OPTIMUM CONCENTRATION OF A LASER POWER CONVERTER WITH SERIES RESISTANCE

QUESTION

A photovoltaic converter made of m junctions in series is illuminated by a laser with irradiance X P₁, where P₁ is a fixed reference irradiance and X is the concentration.

(a) Find the concentration X_opt at which the efficiency is greatest, and the efficiency reached there.
(b) Bound the efficiency lost when X departs from X_opt.
(c) Evaluate the results for a GaAs converter at 808 nm.

PREMISES AND CONVENTIONS

Current delivered to the load is positive. Current densities refer to the illuminated area, and Rs is the series resistance multiplied by that area. V_T = kT/q is the thermal voltage.

P1. Every junction has the same photocurrent density X J₁, where J₁ is its value at X = 1. The series connection gives all junctions the same current density J.

P2. Junction i, with ideality factor nᵢ, saturation current density J₀ᵢ and junction voltage uᵢ, obeys

  J = X J₁ − J₀ᵢ exp[uᵢ/(nᵢV_T)].

The term −1 of the diode law, which would stand beside the exponential, is dropped on the premise that the exponential is much larger than 1. Part (c) checks this.

P3. T, Rs, nᵢ and J₀ᵢ do not depend on X or J, and there is no shunt current.

P4. At each X the load is set for maximum output power.

SOLUTION TO (a)

Step 1. Voltage of the stack.

Let f = J/(X J₁) be the fraction of the photocurrent that reaches the load. Positive output requires f > 0 here, and P2 requires f < 1. Solving P2 for the voltage gives

  uᵢ = nᵢV_T ln[X J₁(1 − f)/J₀ᵢ].

Junction voltages in series add. Define

  n = Σ nᵢ,  ln J₀ = (1/n) Σ nᵢ ln J₀ᵢ,

with all saturation current densities expressed in one unit. The sum is then

  u = nV_T ln[X J₁(1 − f)/J₀].

The stack therefore behaves as one diode whose ideality factor is the sum over the junctions.

Step 2. Efficiency.

The terminal voltage is V = u − J Rs. Dividing the output JV by the input X P₁ gives

  η(f, X) = (J₁/P₁) f { nV_T ln[X J₁(1 − f)/J₀] − f X J₁Rs }.

At fixed f, the bracket depends on X as nV_T ln X − f X J₁Rs plus a constant. The logarithm is the gain in junction voltage, and the linear term is the ohmic drop.

Step 3. Maximum over X at fixed f.

The greatest efficiency is the maximum of η over all pairs (f, X), so the two maximisations may be done in either order. Take X first:

  ∂η/∂X = (J₁/P₁) f (nV_T/X − f J₁Rs).

This is positive at small X, negative at large X and zero once, so its zero is the maximum for that f:

  f X J₁Rs = nV_T,  that is,  J Rs = nV_T.

At the optimum, the ohmic drop at the operating current equals n thermal voltages.

Step 4. Maximum over f.

Insert X = nV_T/(f J₁Rs) and define the pure number B = nV_T/(J₀Rs). Then

  η(f) = (J₁nV_T/P₁) g(f),  g(f) = f { ln[B(1 − f)/f] − 1 }.

Since d ln[(1 − f)/f]/df = −1/(1 − f) − 1/f, the product rule gives

  g′(f) = ln[B(1 − f)/f] − 1 − 1/(1 − f),
  g″(f) = −1/[f(1 − f)²] < 0.

The slope g′ falls steadily from +∞ at f → 0 to −∞ at f → 1. It has one zero, which is the overall maximum.

Step 5. Solving for f.

Put w = f/(1 − f), so that 1/(1 − f) = 1 + w. The condition g′ = 0 becomes

  ln(B/w) = 2 + w.

Exponentiating and rearranging,

  w exp(w) = B/e²,  hence  w = W(B/e²),

where W is the principal branch of the Lambert function, defined by W(y) exp[W(y)] = y. This branch applies because w and B are positive.

Step 6. Results.

From f = w/(1 + w) and Step 3,

  X_opt = [nV_T/(J₁Rs)] (1 + 1/w).

At g′ = 0 the braces in g equal 1/(1 − f) = 1 + w, so g = f(1 + w) = w and

  η_max = J₁nV_T w/P₁.

The voltages at this point are

  u = nV_T(2 + w),  J Rs = nV_T,  V = nV_T(1 + w).

The drop calculated with the full photocurrent is X_opt J₁Rs = nV_T(1 + 1/w). It exceeds nV_T by the fraction 1/w, because the photocurrent exceeds the operating current by that fraction. For w ≫ 1 the result reduces to

  X_opt ≈ nV_T/(J₁Rs).

SOLUTION TO (b)

Set X = r X_opt and first keep f at its optimum value. In the braces of Step 2, the logarithmic term changes by nV_T ln r and the ohmic drop grows by nV_T(r − 1). The efficiency therefore falls by

  (J₁nV_T/P₁) f (r − 1 − ln r).

Dividing by η_max and using f/w = 1/(1 + w) gives the relative loss (r − 1 − ln r)/(1 + w). Readjusting the load to maximum power cannot lower the efficiency. Hence, under P4,

  relative loss ≤ (r − 1 − ln r)/(1 + w).

SOLUTION TO (c)

Data. The cell temperature is 300 K and the reference irradiance is P₁ = 0.1 W/cm². The photon energy hc/λ is 1.534 eV. It exceeds the GaAs band gap of 1.42 eV at 300 K (compiled value, Wing 2021), so the photons can excite electrons across the gap.

The converter is a model stack with these assumed parameters:

  number of identical junctions: m = 5
  ideality factor of each junction: 1
  saturation current density of each junction: J₀ = 10⁻¹⁹ A/cm²
  area-specific series resistance of the whole stack: Rs = 0.05 Ω cm²
  fraction of incident photons that yield a collected electron–hole pair: Q = 0.9

The collected pairs are assumed to be shared equally among the junctions.

Photocurrent. The photon flux at X = 1 is P₁λ/(hc), so

  J₁ = Q q λ P₁/(m h c) = 11.7 mA/cm².

Thermal voltage. V_T = 25.9 mV. With n summed over the stack, nV_T = 129 mV.

Lambert argument and solution.

  B = nV_T/(J₀Rs) = 2.59 × 10¹⁹
  w = W(B/e²) = 39.03

Optimum.

  Simple estimate: nV_T/(J₁Rs) = 220.4
  Full result: X_opt = 226.0
  Laser irradiance: X_opt P₁ = 22.6 W/cm²
  Operating current density: J = nV_T/Rs = 2.59 A/cm²
  Terminal voltage: V = nV_T(1 + w) = 5.17 V
  Efficiency: η_max = 59.2 %

Check of P2. For identical junctions the exponent uᵢ/(nᵢV_T) equals 2 + w. The exponential is 6.62 × 10¹⁷, so dropping the 1 beside it is justified at the optimum.

Check of the maximum. With the 1 restored and the load optimised numerically at each concentration, the efficiency at X_opt is higher than at concentrations 1 % below and 1 % above X_opt.

Tolerance. Doubling the irradiance from its optimum, r = 2, costs at most the relative fraction (1 − ln 2)/(1 + w) = 0.766 % of η_max.

The efficiency maximum moves to lower concentration and becomes lower as Rs increases. The curves show η against X for three values of Rs, with the load set for maximum output power at each X and all other data of the model converter unchanged. The vertical line marks X_opt for Rs = 0.05 Ω cm².

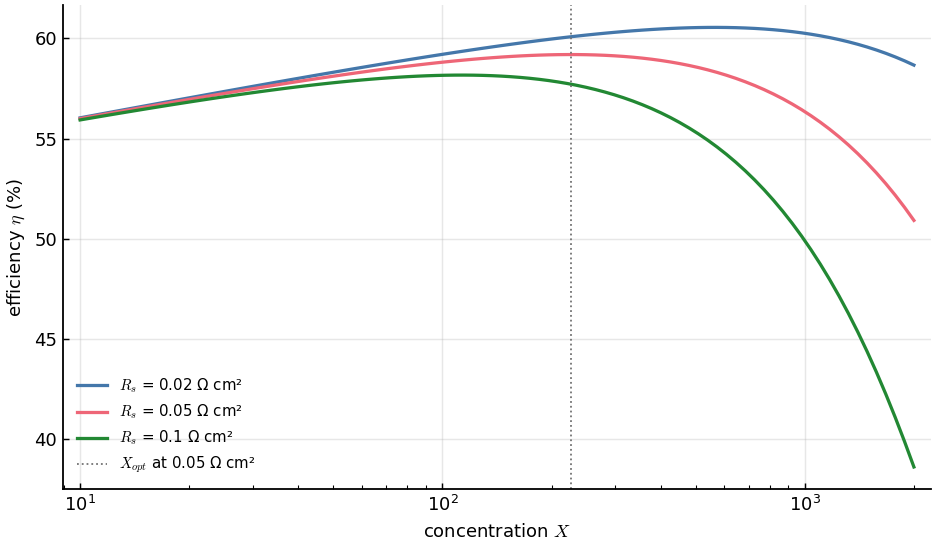

Answer: for this model converter the optimum concentration is 226 times the reference irradiance, where the ohmic drop at the operating current is nV_T = 129 mV.